# Effective number of coherent kernels for a four-point quadrupole

## Problem

A mask is imaged at wavelength $\lambda$ and numerical aperture $\mathrm{NA}$ by a scalar system with a clear, aberration-free circular pupil. For proximity correction the partially coherent image is written as a sum of coherent images with weights $L_k$. The effective number of kernels is defined as the participation number

$$N=\frac{\left(\sum_k L_k\right)^2}{\sum_k L_k^2}.$$

The source consists of four equal, mutually incoherent points at $(\pm\rho,0)$ and $(0,\pm\rho)$, with $\rho=$ 0.7 in units of the pupil radius. The wavelength is 193 nm and the numerical aperture is 1.35.

(a) Find the dimensionless groups on which $N$ depends.
(b) Express $N$ for a large simulation cell by pupil overlaps.
(c) Evaluate the quadrupole.
(d) Derive the limits of small and large $\rho$ and locate the crossover.
(e) Do the same for a disc source of radius $\sigma$.
(f) Give each pole a finite radius $r$.
(g) Find the effect of a finite cell.

## Solution

### (a) Dimensional analysis

Lengths are referred to the wafer side, so the magnification drops out. Spatial frequencies are measured in units of $\mathrm{NA}/\lambda$, which makes the pupil a disc of radius 1. A square cell of period $p$ samples the mask spectrum on a square lattice of spacing

$$g=\frac{\lambda}{\mathrm{NA}\,p}.$$

A common factor in all $L_k$ cancels in $N$, so neither source power nor mask transmission enters. With the source orientation fixed to the cell axes, as stated, four point poles leave two groups: $N=N(\rho,g)$. Finite poles add a third group, $r$. In the limit $g\to0$, a change of wavelength or aperture at fixed $\rho$ and $r$ leaves $N$ unchanged.

### (b) From eigenvalues to overlaps

Let source point $\mathbf s_i$ have weight $w_i$, with $\sum_i w_i=1$, and let $P$ be 1 inside the pupil and 0 outside. The imaging matrix between mask frequencies $g\mathbf m$ and $g\mathbf m'$ is

$$T_{\mathbf m\mathbf m'}=\sum_i w_i\,P(g\mathbf m+\mathbf s_i)\,P(g\mathbf m'+\mathbf s_i)=(VV^{\dagger})_{\mathbf m\mathbf m'},\qquad V_{\mathbf m i}=\sqrt{w_i}\,P(g\mathbf m+\mathbf s_i).$$

Its eigenvalues are the $L_k$. The nonzero eigenvalues of $VV^\dagger$ are those of $V^\dagger V$, whose elements are $\sqrt{w_iw_j}\,n_{ij}$. Here $n_{ij}$ counts the lattice points that lie in both shifted pupils $i$ and $j$. Taking the trace of the matrix and of its square gives

$$N=\frac{\left(\sum_i w_i n_{ii}\right)^2}{\sum_{ij}w_iw_j n_{ij}^2}.$$

For $g\to0$ a count becomes an area: $g^2n_{ij}\to\pi\,o(d_{ij})$. Here $d_{ij}=|\mathbf s_i-\mathbf s_j|$, and $o(d)$ is the common area of two unit discs displaced by $d$, divided by $\pi$. Hence

$$\boxed{N=\frac1{\langle o^2\rangle}},\qquad \langle o^2\rangle=\sum_{ij}w_iw_j\,o(d_{ij})^2 .$$

The average runs over all ordered pairs, including each point paired with itself.

The common area consists of two equal circular segments, so for $0\le d\le2$

$$o(d)=\frac4\pi\int_{d/2}^{1}\sqrt{1-x^2}\,dx=\frac2\pi\left[\arccos\frac d2-\frac d2\sqrt{1-\frac{d^2}4}\right],$$

and $o=0$ for $d\ge2$. Differentiation gives $o'(d)=-\frac2\pi\sqrt{1-d^2/4}$. Integrating this near each end of the range gives the two expansions used below:

$$o=1-\frac{2d}\pi+O(d^3),\qquad o\simeq\frac{4}{3\pi}(2-d)^{3/2}\quad(d\to2^-).$$

### (c) The quadrupole

Each pole has itself at distance 0, two neighbours at $\sqrt2\rho$ and one opposite pole at $2\rho$. With $a=o(\sqrt2\rho)$ and $b=o(2\rho)$,

$$N_0=\frac{4}{1+2a^2+b^2}.$$

For $\rho=$ 0.7 the overlaps are $a=$ 0.397 and $b=$ 0.188, so

**$N_0=$ 2.96.**

The eigenvalues provide a check. Divided by their sum, they are those of a circulant $4\times4$ matrix with first row $(1,a,b,a)/4$:

$$\frac{1+2a+b}4,\qquad\frac{1-b}4\ \text{(twice)},\qquad\frac{1-2a+b}4 .$$

Their values are 0.495, 0.203 (twice) and 0.0988. All four are nonzero, so the rank is 4, while the unequal weights reduce the participation number to $N_0$. Dropping the weakest kernel leaves a fraction 0.901 of the trace.

### (d) Limits in the pole radius

**Small $\rho$.** For any source small compared with the pupil, $o^2=1-4d/\pi+4d^2/\pi^2+O(d^3)$. Inverting the average gives

$$N=1+\frac4\pi\langle d\rangle+\frac{16\langle d\rangle^2-4\langle d^2\rangle}{\pi^2}+\dots$$

For the quadrupole $\langle d\rangle=(1+\sqrt2)\rho/2$ and $\langle d^2\rangle=2\rho^2$. Therefore

$$N_0=1+\frac{2(1+\sqrt2)}\pi\,\rho+\frac{4+8\sqrt2}{\pi^2}\,\rho^2+O(\rho^3).$$

The coefficients are 1.54 and 1.55. The correction starts linearly because displacing a sharp-edged disc removes an area proportional to the displacement. At the given radius the series yields 2.08 through first order and 2.84 through second order, against the full value 2.96.

**Large $\rho$.** Opposite pupils separate at $\rho=1$ and neighbouring pupils at $\rho=\sqrt2$. Beyond $\rho=\sqrt2$ the four coherent images have equal weight, and $N_0=4$. Just below, with $\delta=\sqrt2-\rho$, the neighbour distance is $2-\sqrt2\,\delta$. The second expansion of $o$ then gives $a^2\simeq16(\sqrt2\,\delta)^3/(9\pi^2)$, while $b=0$. Thus

$$N_0\simeq4-8a^2=4-\frac{256\sqrt2}{9\pi^2}\,\delta^3 .$$

For $\rho>1$ the undiffracted light misses the pupil. At the edge $\rho=1$, $o(\sqrt2)=\frac12-\frac1\pi$ and

$$N_0(1)=\frac4{1+2\left(\frac12-\frac1\pi\right)^2},$$

which equals 3.75. Since $o$ decreases with $d$, $N_0$ grows with $\rho$ up to $\sqrt2$. This value therefore bounds $N_0$ from above for all $\rho<1$.

**Crossover.** Define it by the midpoint $N_0=\frac52$ between the limits 1 and 4. Solving $2a^2+b^2=\frac35$ gives $\rho_{1/2}=$ 0.571. The given quadrupole lies above it, on the side of separated pupils.

The crossover between the two limits is seen when $N_0$ is plotted against $\rho$ for four equal point poles and $g\to0$, together with the first-order law for small $\rho$. The full result rises above the linear law, passes the midpoint at $\rho_{1/2}=$ 0.571 and levels off at 4 once neighbouring pupils separate at $\rho=\sqrt2$.

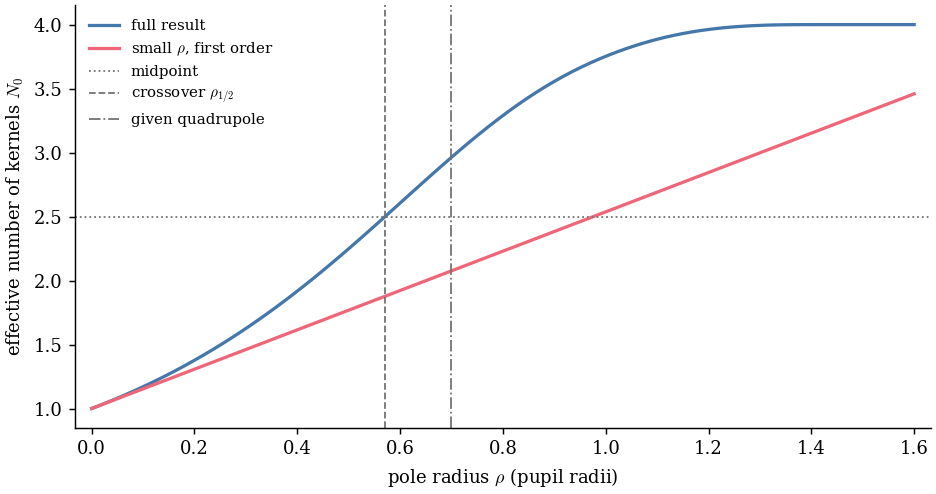

**Local scaling.** Differentiating $N_0$ and inserting $o'$ gives the local exponent

$$\nu=\frac{d\ln N_0}{d\ln\rho}=\frac{2\rho N_0}{\pi}\left[\sqrt2\,a\sqrt{1-\frac{\rho^2}2}+b\sqrt{1-\rho^2}\right].$$

At the given radius $\nu=$ 0.821. To first order, a relative change of the pole radius changes $N_0$ by $\nu$ times that relative change.

### (e) Disc source

The difference vector of two independent uniform points in a disc of radius $\sigma$ has density $o(d/\sigma)/(\pi\sigma^2)$, since its density is proportional to the overlap of two source discs. With $d=\sigma x$,

$$\langle o^2\rangle=\int_0^2 2x\,o(x)\,o(\sigma x)^2\,dx .$$

**Small $\sigma$.** Integration by parts gives the mean distance:

$$\langle d\rangle=2\sigma\int_0^2x^2o(x)\,dx=\frac{4\sigma}{3\pi}\int_0^2x^3\sqrt{1-\frac{x^2}4}\,dx=\frac{128\,\sigma}{45\pi}.$$

The general small-source law then becomes

$$\boxed{N=1+\beta\sigma+O(\sigma^2)},\qquad\beta=\frac{512}{45\pi^2},$$

with $\beta=$ 1.15.

**Large $\sigma$.** Now only pairs with $d<2$ contribute, and over this range $o(d/\sigma)=1-2d/(\pi\sigma)+O(\sigma^{-3})$. Hence

$$\sigma^2\langle o^2\rangle=\gamma-\frac\eta\sigma+\dots,\qquad \gamma=2\int_0^2 o^2d\,\mathrm{d}d,\qquad \eta=\frac4\pi\int_0^2o^2d^2\,\mathrm{d}d .$$

The substitution $d=2\cos(u/2)$ turns $o$ into $(u-\sin u)/\pi$. The first integral becomes

$$\gamma=\frac2{\pi^2}\int_0^\pi(u-\sin u)^2\sin u\,du=1-\frac{16}{3\pi^2}.$$

In the second, set $t=u/2$ and integrate once by parts:

$$\eta=\frac{512}{3\pi^3}\int_0^{\pi/2}(t-\sin t\cos t)\cos^3t\,\sin^2t\,dt=\frac{512}{3\pi^3}\left(\frac\pi{15}-\frac{26}{225}-\frac2{35}\right).$$

With $\gamma=$ 0.460 and $\eta=$ 0.202, the large-source law is

$$N=\frac{\sigma^2}\gamma+\frac{\eta}{\gamma^2}\,\sigma+O(1).$$

The quadratic growth counts how many pupil-sized regions fit into the source. The linear term comes from the source edge, where points have fewer partners within reach.

**Crossover.** The small-source law $1+\beta\sigma$ meets the leading large-source law $\sigma^2/\gamma$ at

$$\sigma_\times=\frac\gamma2\left(\beta+\sqrt{\beta^2+\frac4\gamma}\right),$$

that is, at $\sigma_\times=$ 0.993. Both laws give 2.14 there, while the full integral gives $N=$ 3.73.

### (f) Poles of finite radius

Replace each point by a uniform disc of radius $r$, with the total weight of each pole kept at $\frac14$.

**Small $r$.** One quarter of all pairs lie within one pole. By part (e), their mean $o^2$ falls by $\beta r$. For pairs from different poles the centre distance $D$ is shifted by a difference vector of isotropic distribution. Its linear effect averages to zero, so for $0<D<2$ the change is of order $r^2$. Therefore $\langle o^2\rangle=1/N_0-\beta r/4+O(r^2)$, and

$$N=N_0+\frac{\beta N_0^2}{4}\,r+O(r^2).$$

For $r=$ 0.1 this gives 3.22. The full average over pole areas gives **$N=$ 3.22**.

**Large $r$.** At fixed $\rho$ the poles eventually overlap, and their intensities are added. The density of difference vectors $\mathbf v$ for a pair of poles with centre separation $\mathbf D$ is $o(|\mathbf v-\mathbf D|/r)/(\pi r^2)$. Expanding it as in part (e) gives

$$r^2\langle o^2\rangle=\gamma-\frac{\eta_\rho}r+\dots,\qquad \eta_\rho=\frac{E(0)+2E(\sqrt2\rho)+E(2\rho)}{2\pi^2},$$

$$E(D)=\int o(|\mathbf v|)^2\,|\mathbf v-\mathbf D|\,d^2v .$$

So $N=r^2/\gamma+\eta_\rho r/\gamma^2+O(1)$, with $\eta_\rho=$ 0.331 for the given $\rho$. The leading term is that of a single disc of radius $r$; the pole positions enter through the correction.

**Crossover.** The leading laws $N_0$ and $r^2/\gamma$ meet at $r_\times=\sqrt{\gamma N_0}$, which is 1.17. A pole that lies wholly inside the pupil has $r\le1-\rho=$ 0.300, which is below this crossover.

### (g) Finite simulation cell

**Small cell.** Let $\rho<1$, so that the zero order passes for every pole. If $g>1+\rho$, every other order satisfies $|g\mathbf m+\mathbf s_i|\ge g-\rho>1$ and is blocked. Then all $n_{ij}=1$ and $N=1$.

For $1<g<1+\rho$, each pole passes the zero order and one first order, directed opposite to the pole. The first orders of different poles differ, so $n_{ii}=2$ and $n_{ij}=1$ for $i\ne j$. The formula of part (b) gives

$$N=\frac{2^2}{(4\cdot4+12\cdot1)/16}=\frac{16}7 ,$$

independent of $\rho$. In terms of the period, the step from 1 to $\frac{16}7$ occurs at $p=\lambda/[\mathrm{NA}(1+\rho)]$, or 84.1 nm. The plateau extends at least to $p=\lambda/\mathrm{NA}$, or 143 nm.

**Large cell.** Assign to each counted lattice point a square of side $g$. Its corners are at distance $h=g/\sqrt2$ from the point. For a convex region of area $A$ and perimeter $\ell$, the union of these squares lies inside the region expanded by $h$ and covers the region shrunk by $h$. Hence

$$|g^2n-A|\le\ell h+\pi h^2 .$$

A pupil overlap is convex and lies inside a unit disc, so $\ell\le2\pi$. Division by $\pi$ gives

$$\left|\frac{g^2n_{ij}}\pi-o(d_{ij})\right|\le2h+h^2=\sqrt2\,g+\frac{g^2}2 .$$

The finite-cell correction to every overlap, and with it the correction to $N$, is therefore at most of order $\lambda/(\mathrm{NA}\,p)$. To guarantee an overlap error no larger than $\epsilon$ it suffices to take

$$p\ge\frac{\lambda}{\sqrt2\,\mathrm{NA}\left(\sqrt{1+\epsilon}-1\right)} .$$

For $\epsilon=$ 0.01 this period is 20.3 µm. A direct count for a cell of 1500 nm, where $g=$ 0.0953, gives $N=$ 2.95, against the large-cell value 2.96.

## Summary of regimes

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| Pole radius position $\rho$ | $1+2(1+\sqrt2)\rho/\pi$ | $4-256\sqrt2(\sqrt2-\rho)^3/(9\pi^2)$, then 4 | $\rho_{1/2}=$ 0.571 |
| Disc radius $\sigma$ | $1+\beta\sigma$ | $\sigma^2/\gamma+\eta\sigma/\gamma^2$ | $\sigma_\times=$ 0.993 |
| Pole size $r$ | $N_0+\beta N_0^2r/4$ | $r^2/\gamma+\eta_\rho r/\gamma^2$ | $r_\times=$ 1.17 |
| Cell period $p$ | 1, then $\frac{16}7$ | $N_0+O(\lambda/(\mathrm{NA}\,p))$ | first step at 84.1 nm |

The first three rows hold for $g\to0$; the last row holds for point poles with $\rho<1$.